## How much of a periodic lower-tier potential reaches the upper tier?

**Question**

I have two stacked transistor tiers. Parallel metal lines with a pitch of 28 nm run at a vertical distance of 20 nm below the upper tier. I treat the upper tier as a grounded plane, and I describe the potential in the plane of the line tops by $V_1\cos(2\pi x/P)$.

A uniform potential $V_1$ on the lower plane would give the field $V_1/h$ at the upper tier. What does the periodic potential give? My guess is $V_1/h$ times $e^{-2\pi h/P}$. Is that right, and is $P$ simply the pitch of the lines?

---

**Answer**

With $k=2\pi/P$, the field at the grounded plane has the amplitude

$$E_1=\frac{kV_1}{\sinh(kh)},$$

and relative to a uniform potential of the same amplitude the coupling is reduced by

$$S(kh)=\frac{kh}{\sinh(kh)}.$$

Your guess is too small, by a factor found in step 5. The period $P$ is that of the potential, so it depends on the biases of the lines as well as on their pitch (step 8).

### 1. Premises and conventions

- The lower plane is $z=0$ and the upper plane is $z=h$, with $z$ pointing upward. Both planes are infinite, and the lines run along $y$.
- The space between them is filled by a homogeneous, isotropic, linear dielectric without free charge.
- The problem is electrostatic, with $\mathbf E=-\nabla\phi$.
- The boundary values are $\phi(x,0)=V_1\cos(kx)$ and $\phi(x,h)=0$, with $V_1>0$.
- The potential does not depend on $y$, and it has the period $P$ in $x$, like its boundary values.

"Coupling" means the amplitude of the normal field at the upper plane, divided by the amplitude of the potential on the lower plane.

Gauss's law gives $\nabla\cdot(\varepsilon\mathbf E)=0$ in the dielectric. Since $\varepsilon$ is constant, it drops out and leaves Laplace's equation,

$$\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial z^2}=0 .$$

### 2. The potential between the tiers

Try $\phi(x,z)=f(z)\cos(kx)$. Two derivatives in $x$ give the factor $-k^2$, so Laplace's equation becomes

$$f''(z)=k^2f(z),\qquad f(0)=V_1,\qquad f(h)=0 .$$

The general solution, written around the upper plane, is

$$f(z)=A\sinh[k(h-z)]+B\cosh[k(h-z)] .$$

At $z=h$ the first term vanishes and the second equals $B$, so $B=0$. At $z=0$ the remaining condition is $A\sinh(kh)=V_1$. Hence

$$\phi(x,z)=V_1\cos(kx)\,\frac{\sinh[k(h-z)]}{\sinh(kh)} .$$

This is the sole solution under the premises. Let $w$ be the difference of two solutions. It obeys Laplace's equation, vanishes on both planes and has the period $P$. Integrate $\nabla\cdot(w\nabla w)=|\nabla w|^2+w\nabla^2w$ over one period and over $0<z<h$. The last term is zero. The divergence theorem turns the left side into boundary terms: those on the planes vanish because $w=0$ there, and those on the two vertical sides cancel by periodicity. Therefore

$$\int_0^P\!dx\int_0^h\!dz\,|\nabla w|^2=0 .$$

So $w$ is constant, and its value on the planes makes it zero.

### 3. The field at the upper tier

Differentiation gives both field components:

$$E_x=kV_1\sin(kx)\,\frac{\sinh[k(h-z)]}{\sinh(kh)},\qquad
E_z=kV_1\cos(kx)\,\frac{\cosh[k(h-z)]}{\sinh(kh)} .$$

The sign of $E_z$ is positive because the derivative of $h-z$ supplies a second minus sign. At $z=h$ the hyperbolic sine in $E_x$ is zero and the hyperbolic cosine in $E_z$ is one. The field there is purely normal:

$$E_z(x,h)=\frac{kV_1}{\sinh(kh)}\cos(kx) .$$

### 4. Comparison with a uniform potential

For a uniform potential $V_1$ on the lower plane, the solution is $\phi=V_1(1-z/h)$, with $E_z=V_1/h$. Dividing the two amplitudes gives

$$S(u)=\frac{kV_1/\sinh(kh)}{V_1/h}=\frac{u}{\sinh u},\qquad u=kh=\frac{2\pi h}{P} .$$

The reduction depends on the ratio $h/P$ alone. To see how it varies, use the power series

$$\frac1{S(u)}=\frac{\sinh u}{u}=1+\frac{u^2}{6}+\frac{u^4}{120}+\cdots .$$

All coefficients are positive, so $1/S$ grows steadily from 1 without bound. Thus $S$ falls steadily from 1 towards 0 as $h/P$ increases. Inverting the first terms gives $S=1-u^2/6+O(u^4)$ for small $u$, which recovers the uniform case when the period becomes long.

### 5. What the guess $e^{-kh}$ leaves out

Write the hyperbolic sine in exponentials:

$$S(u)=\frac{2u\,e^{-u}}{1-e^{-2u}}=e^{-u}\times u\times\frac{2}{1-e^{-2u}} .$$

The two extra factors have separate origins.

**The factor $u$.** Remove the upper plane, let the dielectric fill all of $z>0$, and require the potential to vanish as $z\to\infty$. Then $\phi=V_1\cos(kx)e^{-kz}$, and the normal field at height $h$ has the amplitude $kV_1e^{-kh}$. Divided by $V_1/h$, this is $ue^{-u}$. The exponential describes the decay, while $u$ appears because the periodic field starts from the scale $kV_1$ instead of $V_1/h$.

**The factor $2/(1-e^{-2u})$.** This is the ratio of the normal field with the grounded plane to the normal field at the same height without it. It exceeds 2 for every $u>0$, since the denominator lies between 0 and 1.

Together they show that the guess is too small by the factor

$$\frac{S(u)}{e^{-u}}=\frac{2u}{1-e^{-2u}} .$$

This factor is greater than 1 for every $u>0$, because $1-e^{-2u}<2u$.

### 6. Where the remaining flux goes

Consider the strip $-P/4<x<P/4$, in which the lower potential is positive. Per unit length along $y$, the flux of $\mathbf E$ that leaves the lower plane there is

$$\Phi_0=\int_{-P/4}^{P/4}E_z(x,0)\,dx=2V_1\coth(kh),$$

because $\int_{-P/4}^{P/4}\cos(kx)\,dx=2/k$. The flux that arrives at the upper plane above the strip is

$$\Phi_h=\int_{-P/4}^{P/4}E_z(x,h)\,dx=\frac{2V_1}{\sinh(kh)} .$$

At the two sides of the strip $\sin(kx)=\pm1$, and the field points outward. The flux through both sides is

$$\Phi_s=2\int_0^h kV_1\frac{\sinh[k(h-z)]}{\sinh(kh)}\,dz
=2V_1\,\frac{\cosh(kh)-1}{\sinh(kh)} .$$

The sum $\Phi_h+\Phi_s$ equals $\Phi_0$, as Gauss's law demands. The fraction that arrives at the upper tier is

$$\frac{\Phi_h}{\Phi_0}=\frac1{\cosh(kh)} .$$

The rest passes sideways into the neighbouring strips, where the lower potential is negative. In those strips $E_z$ is negative at every height, so the flux ends on the lower plane.

The fraction $1/\cosh u$ is not the reduction $S$. The two are related by

$$S(u)=(u\coth u)\times\frac1{\cosh u} .$$

The first factor is the amplitude of the normal field at the lower plane relative to $V_1/h$. The second is the fraction of this field that reaches the upper plane.

### 7. The same result as a local average

The reduction can also be written as an average of the lower potential. Define the weight

$$g(s)=\frac{\pi}{4h}\,\frac1{\cosh^2(\pi s/2h)} .$$

It is positive, and its integral over all $s$ is 1, since $\int_{-\infty}^{\infty}dt/\cosh^2t=2$. The claim is

$$E_z(x,h)=\frac1h\int_{-\infty}^{\infty}g(s)\,V(x-s)\,ds$$

for a uniform or cosine potential $V(x)$ on the lower plane, and by linearity for any finite sum of these.

A uniform $V$ gives $V/h$, as it should. For $V=V_1\cos(kx)$, expand $\cos[k(x-s)]$. The part with $\sin(ks)$ is odd in $s$ and integrates to zero. With $t=\pi s/2h$ and $q=2kh/\pi$, what remains is

$$\int_{-\infty}^{\infty}g(s)\cos(ks)\,ds=\frac12J(q),\qquad
J(q)=\int_{-\infty}^{\infty}\frac{e^{iqt}}{\cosh^2t}\,dt .$$

Evaluate $J$ around the rectangle between the lines $\operatorname{Im}t=0$ and $\operatorname{Im}t=\pi$:

1. The vertical ends vanish as they move to infinity, because $1/\cosh^2t$ decays exponentially there.
2. Since $\cosh^2(t+i\pi)=\cosh^2t$, the upper side, traversed backward, contributes $-e^{-\pi q}J$.
3. The enclosed pole is at $t=i\pi/2$. With $t=i\pi/2+v$, the integrand is $-e^{-\pi q/2}e^{iqv}/\sinh^2v$, and its residue is $-iq\,e^{-\pi q/2}$.

The residue theorem then gives

$$(1-e^{-\pi q})J=2\pi q\,e^{-\pi q/2}
\quad\Rightarrow\quad
J=\frac{\pi q}{\sinh(\pi q/2)}=\frac{2kh}{\sinh(kh)} .$$

Half of this is $S(kh)$, which proves the claim.

The upper tier therefore responds to the lower potential averaged with the weight $g$. The weight falls to half its peak where $\cosh(\pi s/2h)=\sqrt2$, so its full width at half maximum is

$$W=\frac{4h}{\pi}\ln(1+\sqrt2) .$$

This width is proportional to the tier distance. For a given period, a larger $h$ makes the average extend over more of the positive and negative parts of the cosine.

### 8. Which period belongs to the lines?

Let $p$ be the pitch, and let the structure below the upper tier repeat with every pitch.

**Equal biases.** A shift by $p$ reproduces the whole arrangement, so the potential in the lower plane has the period $P=p$. It can be split into its mean $V_0$ and a ripple between lines and gaps. The mean contributes the uniform field $V_0/h$. The fundamental of the ripple is reduced by $S(2\pi h/p)$.

**Alternating biases.** Let successive lines carry $+V_b$ and $-V_b$, with no other source. A shift by $p$ now reverses every bias. By linearity it reverses the potential, so $V(x+p)=-V(x)$ and $V(x+2p)=V(x)$. The period is $P=2p$, the mean is zero, and the fundamental is reduced by $S(\pi h/p)$.

The ratio of the two reductions follows from $\sinh u=2\sinh(u/2)\cosh(u/2)$:

$$\frac{S(u/2)}{S(u)}=\frac{\sinh u}{2\sinh(u/2)}=\cosh\frac u2,\qquad u=\frac{2\pi h}{p} .$$

For equal potential amplitudes, alternating biases thus couple more strongly by the factor $\cosh(\pi h/p)$.

**Higher harmonics.** Suppose the lower potential is a finite sum

$$V(x)=V_0+\sum_{n=1}^{N}V_n\cos(nkx+\theta_n).$$

Laplace's equation is linear, and a phase merely shifts a solution along $x$. Replacing $k$ by $nk$ in each term gives

$$E_z(x,h)=\frac{V_0}{h}+\sum_{n=1}^{N}\frac{nkV_n}{\sinh(nkh)}\cos(nkx+\theta_n) .$$

Harmonic $n$ is reduced by $S(nkh)$. Because $S$ decreases, each higher harmonic is reduced more strongly than the one before it.

### 9. Numbers for your lines

Take $p=$ 28 nm and $h=$ 20 nm. For both bias patterns, keep the fundamental in the lower plane and give it an assumed amplitude $V_1=$ 0.1 V. The fields below belong to this model. The reductions do not depend on the assumed amplitude.

A uniform potential of this amplitude would produce $V_1/h=$ 50000 V/cm at the upper tier. The periodic potentials give:

| Quantity | Equal biases, $P=p$ | Alternating biases, $P=2p$ |
|---|---:|---:|
| Period $P$ (nm) | 28 | 56 |
| $kh$ | 4.49 | 2.24 |
| $\sinh(kh)$ | 44.5 | 4.66 |
| Field amplitude $kV_1/\sinh(kh)$ (V/cm) | 5050 | 2.41 × 10⁴ |
| Reduction $kh/\sinh(kh)$ | 0.101 | 0.481 |
| Flux fraction $1/\cosh(kh)$ | 0.0225 | 0.210 |
| Your guess $e^{-kh}$ | 0.0112 | 0.106 |

For equal biases, the guess is too small by a factor of 8.98. For alternating biases, the factor is 4.54.

The guess falls below the reduction $S$ by a factor that grows steadily with $h/P$. The plot shows both against $h/P$ on a logarithmic vertical scale. The vertical lines mark your geometry, with $h=$ 20 nm and $p=$ 28 nm, at $h/P=$ 0.357 for alternating biases and 0.714 for equal biases.

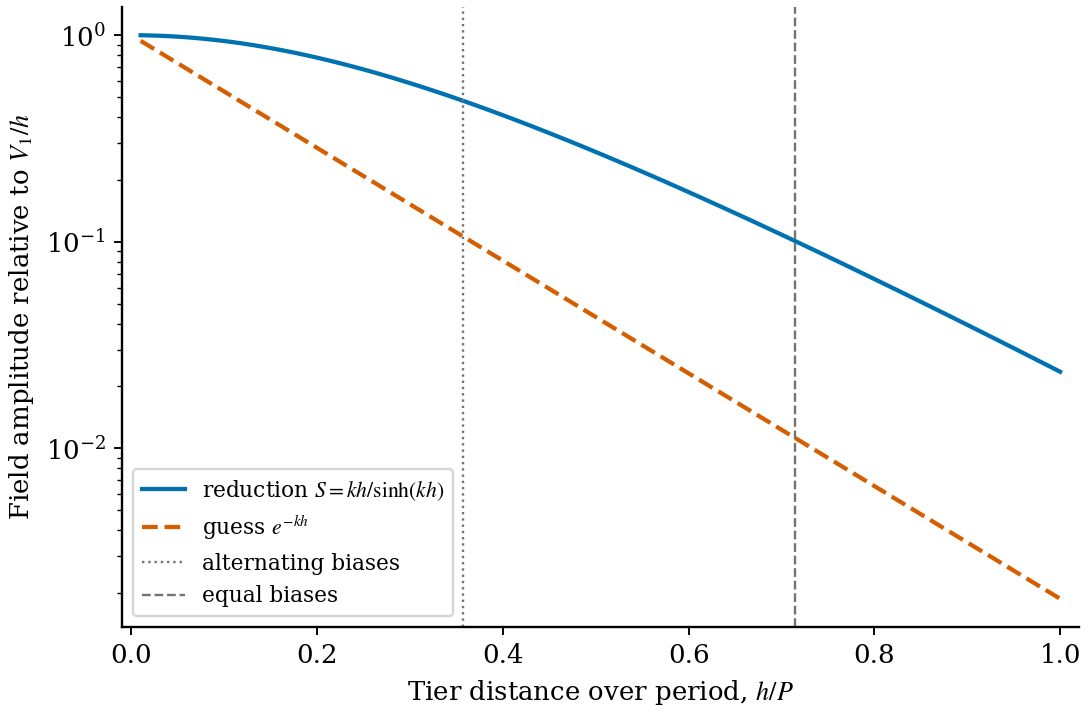

The averaging width from step 7 is $W=$ 22.4 nm for both patterns. It covers a larger part of the shorter period, and the ripple with $P=p$ is therefore averaged out more strongly. Changing from equal to alternating biases at the same $V_1$ multiplies the coupling by $\cosh(\pi h/p)=$ 4.77.

Since $S$ depends on $h/P$ alone, the alternating pattern would need a tier distance of 40 nm to reach the reduction that the equal-bias ripple has at 20 nm.